# Finding the most efficient ablation fluence from tungsten craters

A focused pulse spends part of its energy where the fluence is too low to remove material. Another part goes into the beam centre, where the depth grows as the logarithm of the fluence. The volume removed per unit of pulse energy therefore has a maximum. This tutorial derives it, then infers its position and height from crater measurements, with their errors.

## Model and conventions

The pulse is circular, Gaussian and normally incident. Its incident fluence at radius $r$ is

$$F(r)=F_0\,e^{-2r^2/w^2},$$

where $F_0$ is the peak fluence and $w$ the radius at which the fluence has fallen to $1/e^2$ of its peak. Integration over the surface gives the incident pulse energy

$$E=\int_0^\infty F(r)\,2\pi r\,dr=\frac{\pi w^2F_0}{2}.$$

The ablation law is local. A point exposed to $F>F_{th}$ loses the depth

$$z=\delta\ln\frac{F}{F_{th}},$$

and a point below the threshold $F_{th}$ loses nothing. The length $\delta$ is the depth gained per e-fold of fluence. Each crater is made by one pulse on a fresh site, and both $\delta$ and $F_{th}$ are independent of $w$ and $F_0$.

Define $L=\ln(F_0/F_{th})$. For $L>0$ the crater profile is a paraboloid,

$$z(r)=\delta\left(L-\frac{2r^2}{w^2}\right),$$

which reaches zero at the crater edge $r_c^2=w^2L/2$. The crater diameter $D=2r_c$ thus obeys

$$D^2=2w^2L.$$

With $s=r^2$, the volume is

$$V=\pi\delta\int_0^{w^2L/2}\left(L-\frac{2s}{w^2}\right)ds
=\frac{\pi w^2\delta}{4}L^2.$$

## The optimum

Divide the volume by the pulse energy and use $F_0=F_{th}e^L$:

$$\frac VE=\frac{\delta L^2}{2F_0}=\frac{\delta}{2F_{th}}\,L^2e^{-L}.$$

The derivative of $L^2e^{-L}$ is $L(2-L)e^{-L}$. It is positive for $0<L<2$ and negative for $L>2$, so the maximum lies at $L=2$:

$$F_{opt}=e^2F_{th},\qquad
\eta_{max}=\left(\frac VE\right)_{max}=\frac{2\delta}{e^2F_{th}}.$$

The beam radius has dropped out of $V/E$. The same optimum therefore holds whether the pulse energy is varied at fixed radius or the radius at fixed pulse energy.

At $L=2$ the crater has diameter $2w$, central depth $2\delta$ and volume $\pi w^2\delta$. Its diameter equals the $1/e^2$ diameter of the beam.

## The problem

A tungsten wiring film, 300 nm thick, is exposed to single pulses of wavelength 1030 nm and duration 1 ps. The beam radius on the film is fixed but unknown. The readings below are made for this exercise and rounded as data are.

| Pulse energy $E$ (µJ) | Crater diameter $D$ (µm) | Removed volume $V$ (µm³) |
|---:|---:|---:|
| 2 | 12.7 | 0.438 |
| 4 | 21.4 | 3.71 |
| 7 | 27.1 | 9.27 |
| 12 | 30.8 | 16.4 |
| 20 | 34.7 | 24.3 |

Each diameter has a standard error of 0.3 µm, and each volume a relative standard error of 0.04. These errors are independent of one another. The energy meter has a common scale error with relative standard error 0.03; the ratios of its readings are taken as free of error.

Find $w$, $F_{th}$ and $\delta$, then the optimum fluence and the peak removal per unit energy. Give a standard error for each.

## Step 1: turn the craters into two straight lines

At fixed $w$, the ratio $F_0/F_{th}$ equals $E/E_{th}$, where $E_{th}=\pi w^2F_{th}/2$ is the threshold pulse energy. Let $x=\ln(E/1\,\text{µJ})$ and $x_0=\ln(E_{th}/1\,\text{µJ})$. Then $L=x-x_0$, and the two crater formulas become

$$D^2=a(x-x_0),\qquad a=2w^2,$$

$$\sqrt V=b(x-x_0),\qquad b^2=\frac{\pi w^2\delta}{4}.$$

Both lines cross zero at the same $x_0$. Fitting them separately gives four numbers for three unknowns, and the spare number tests the model.

| $x$ | $D^2$ (µm²) | $\sqrt V$ (µm$^{3/2}$) | $V/E$ (µm³/µJ) |
|---:|---:|---:|---:|
| 0.693 | 161.3 | 0.662 | 0.219 |
| 1.386 | 458.0 | 1.926 | 0.927 |
| 1.946 | 734.4 | 3.045 | 1.324 |
| 2.485 | 948.6 | 4.050 | 1.367 |
| 2.996 | 1204.1 | 4.930 | 1.215 |

The last column peaks in the fourth row. Its lead over the third row is 0.042 µm³/µJ, while the standard error of that difference is 0.076 µm³/µJ. The two rows alone do not settle where the optimum lies. The lines use all five craters.

## Step 2: fit the lines

For $n$ points $(x_i,y_i)$, unweighted least squares gives the slope

$$a=\sum_i c_iy_i,\qquad
c_i=\frac{x_i-\bar x}{\sum_j(x_j-\bar x)^2},$$

and the zero crossing

$$x_0=\bar x-\frac{\bar y}{a}.$$

Bars denote means over the points. The coefficients $c_i$ depend on the pulse energies and not on the crater readings. This will make the errors easy to follow, even when they differ from point to point.

The diameter line has slope $a=$ 451 µm² and crossing $x_D=$ 0.348. The volume line has slope $b=$ 1.87 µm$^{3/2}$ and crossing $x_V=$ 0.338. The corresponding threshold energies are 1.42 µJ and 1.40 µJ.

## Step 3: recover the parameters

The diameter line supplies the beam radius and the threshold fluence:

$$w=\sqrt{\frac a2},\qquad
F_{th}=\frac{2E_{th}}{\pi w^2}=\frac{4E_{th}}{\pi a}.$$

With the crossing $x_D$, these give $w=$ 15.0 µm and $F_{th}=$ 0.399 J/cm².

The two slopes together supply the depth per e-fold:

$$\delta=\frac{4b^2}{\pi w^2}=\frac{8b^2}{\pi a}.$$

The result is $\delta=$ 19.7 nm. At the highest pulse energy the fitted central depth is 52.2 nm, less than the film thickness, so the film has not been pierced.

The optimum fluence is $e^2F_{th}=$ 2.95 J/cm². At the beam radius of the test, this requires a pulse energy of $e^2E_{th}=$ 10.5 µJ, which lies between the third and fourth settings.

The peak removal per unit energy needs no beam radius. Substitution of $\delta$ and $F_{th}$ gives

$$\eta_{max}=\frac{2\delta}{e^2F_{th}}=\frac{4b^2}{e^2E_{th}}.$$

The volume line alone, with its own crossing $x_V$, therefore yields $\eta_{max}=$ 1.35 µm³/µJ. Using the diameter crossing instead gives 1.34 µm³/µJ. The ratio of the two values is the ratio of the two fitted threshold energies.

At which pulse energy does the removal per unit energy peak, and how sharp is the peak? The plot shows $V/E$ from the fitted volume line, $b^2(x-x_V)^2/E$, at the fixed beam radius of the test, together with the five craters and the optimum energy of 10.5 µJ found from the diameters. The curve climbs steeply above threshold to a broad maximum close to that energy, between the third and fourth craters, and then falls slowly.

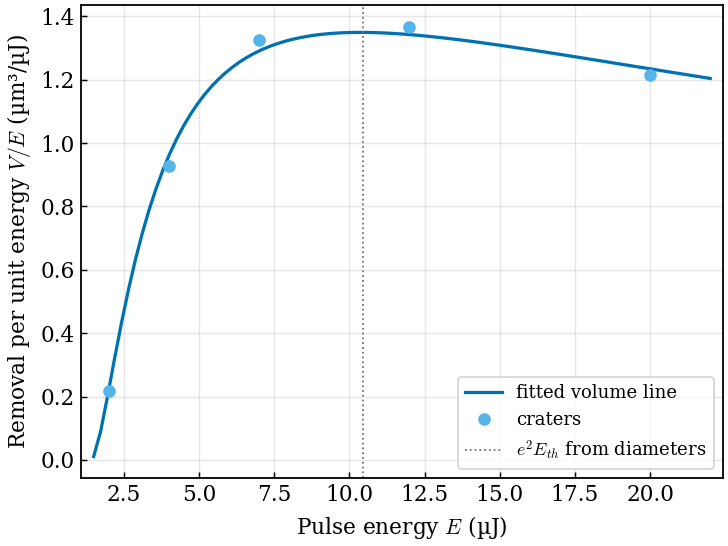

## Step 4: carry the errors through

### One rule for both lines

The value of the fitted line at any fixed position $X$ is a weighted sum of the data:

$$\hat y(X)=\sum_iG_i(X)\,y_i,\qquad
G_i(X)=\frac1n+(X-\bar x)c_i.$$

If the $y_i$ have independent standard errors $\sigma_i$, the standard error of the line at $X$ is

$$s_y(X)=\sqrt{\sum_iG_i(X)^2\sigma_i^2}.$$

Now change the data by small amounts $dy_i$. The crossing moves so that the line remains zero there. To first order,

$$\sum_iG_i(x_0)\,dy_i+a\,dx_0=0,
\qquad
dx_0=-\frac1a\sum_iG_i(x_0)\,dy_i.$$

The slope changes by $da=\sum_i c_i\,dy_i$. For any number $p$, combine the two changes:

$$d(p\ln a-x_0)=\frac1a\sum_i\left[G_i(x_0)+p\,c_i\right]dy_i
=\frac1a\sum_iG_i(x_0+p)\,dy_i.$$

The second equality follows because raising $X$ by $p$ raises $G_i(X)$ by $p\,c_i$. Hence

$$\sigma(p\ln a-x_0)=\frac{s_y(x_0+p)}{a}.$$

This rule includes the correlation between slope and crossing. For the volume line, $a$ is replaced by $b$ and $y$ by $u=\sqrt V$.

### Errors of the plotted quantities

The readings enter through $D^2$ and $\sqrt V$. To first order,

$$\sigma(D_i^2)=2D_i\sigma_D,\qquad
\sigma(\sqrt{V_i})=\frac{\rho_V}{2}\sqrt{V_i},$$

where $\sigma_D$ is the standard error of a diameter and $\rho_V$ the relative standard error of a volume.

### Threshold energy and threshold fluence

The threshold energy corresponds to $p=0$. Its relative standard error from the diameter line is 2.5 %.

For the threshold fluence, $\ln F_{th}$ equals $x_0-\ln a$ plus a constant. This is the case $p=1$ with the sign reversed, so

$$\frac{\sigma(F_{th})}{F_{th}}=\frac{s_y(x_D+1)}{a}.$$

The value is 1.3 %, smaller than the relative error of the threshold energy. A data change that lowers the crossing can also lower the slope, and the two effects then partly cancel in $F_{th}$. Adding their errors as if independent would miss this correlation.

### Radius and depth per e-fold

The slope has standard error $\sigma(a)=\sqrt{\sum_i c_i^2\sigma_i^2}$, and $\sigma(b)$ follows in the same way. Since $w\propto a^{1/2}$,

$$\frac{\sigma(w)}w=\frac12\frac{\sigma(a)}a.$$

The diameters and volumes have independent errors, and $\delta\propto b^2/a$. Therefore

$$\left[\frac{\sigma(\delta)}\delta\right]^2
=4\left[\frac{\sigma(b)}b\right]^2+\left[\frac{\sigma(a)}a\right]^2.$$

The relative standard errors are 0.94 % for $w$ and 4.4 % for $\delta$.

### Peak removal per unit energy

Here $\ln\eta_{max}$ equals $2\ln b-x_V$ plus a constant. This is the case $p=2$:

$$\frac{\sigma(\eta_{max})}{\eta_{max}}=\frac{s_u(x_V+2)}b.$$

The position $x_V+2$ is the optimum itself. There the line has the value $2b$, so the right-hand side is twice the relative error of $\sqrt V$, which is the relative error of the fitted volume at the optimum. An error in the position of the optimum adds nothing at first order, because $V/E$ is stationary there.

The result is 2.3 %. Craters made near the optimum determine its height directly, without a long extrapolation to threshold.

### Scale error of the energy meter

Let the true energies be $k$ times the readings. All values of $x$ then shift by $\ln k$, while both slopes stay the same. Thus $w$ and $\delta$ do not change, $F_{th}$ is multiplied by $k$, and $\eta_{max}$ is divided by $k$.

This error is independent of the crater readings. For $F_{th}$, $F_{opt}$ and $\eta_{max}$, its relative standard error is added in quadrature to that of the fit.

## Answer

| Quantity | Value | Standard error from craters | Standard error with meter scale |
|---|---:|---:|---:|
| $w$ (µm) | 15.02 | 0.14 | 0.14 |
| $F_{th}$ (J/cm²) | 0.399 | 0.005 | 0.013 |
| $\delta$ (nm) | 19.7 | 0.9 | 0.9 |
| $F_{opt}$ (J/cm²) | 2.95 | 0.04 | 0.10 |
| $\eta_{max}$ (µm³/µJ) | 1.35 | 0.03 | 0.05 |

These values describe the made-up craters through the stated model.

## Step 5: test the model with the spare number

The two crossings come from independent readings. Their difference is 0.0096, and its standard error is

$$\sigma(x_D-x_V)=\sqrt{\sigma(x_D)^2+\sigma(x_V)^2},$$

which equals 0.032. The difference is smaller than its standard error, so the data are consistent with one threshold for both lines. The meter scale plays no part in this test, because it shifts both crossings equally.

The individual points give a second test. Every reading of $D^2$ and $\sqrt V$ lies within one of its own standard errors of the fitted line.

## Step 6: use the result

### How closely the energy must be set

Relative to its maximum, the removal per unit energy is

$$f(L)=\frac{L^2}{4}e^{2-L}.$$

At $L=2$, $f=1$, $f'=0$ and $f''=-1/2$. Near the optimum,

$$f(L)\approx1-\frac{(L-2)^2}{4}.$$

Suppose the laser is set to the inferred pulse energy $e^2E_{th}$ on the same meter, with the same beam radius. The meter scale cancels, and the error in $L$ is that of the fitted crossing $x_D$. To second order, the mean fractional loss is $\sigma(x_D)^2/4$, or 0.015 %.

### Choosing the spot for a larger pulse

Now let the laser deliver 40 µJ per pulse, read on the same meter. With the pulse energy fixed, the radius is chosen so that $F_0=e^2F_{th}$:

$$w_{opt}=\sqrt{\frac{2E}{\pi e^2F_{th}}}.$$

This gives 29.4 µm. The meter scale cancels in $E/F_{th}$, and the square root halves the remaining relative error, so $w_{opt}$ has a relative standard error of 0.67 %.

If the radius stayed at its test value, then $L=$ 3.34. Provided the depth law holds at that fluence, $f(L)$ gives 0.730 of the maximum removal per unit energy. Widening the beam to $w_{opt}$ restores the maximum, and the predicted volume per pulse is $\eta_{max}E=$ 54.0 µm³.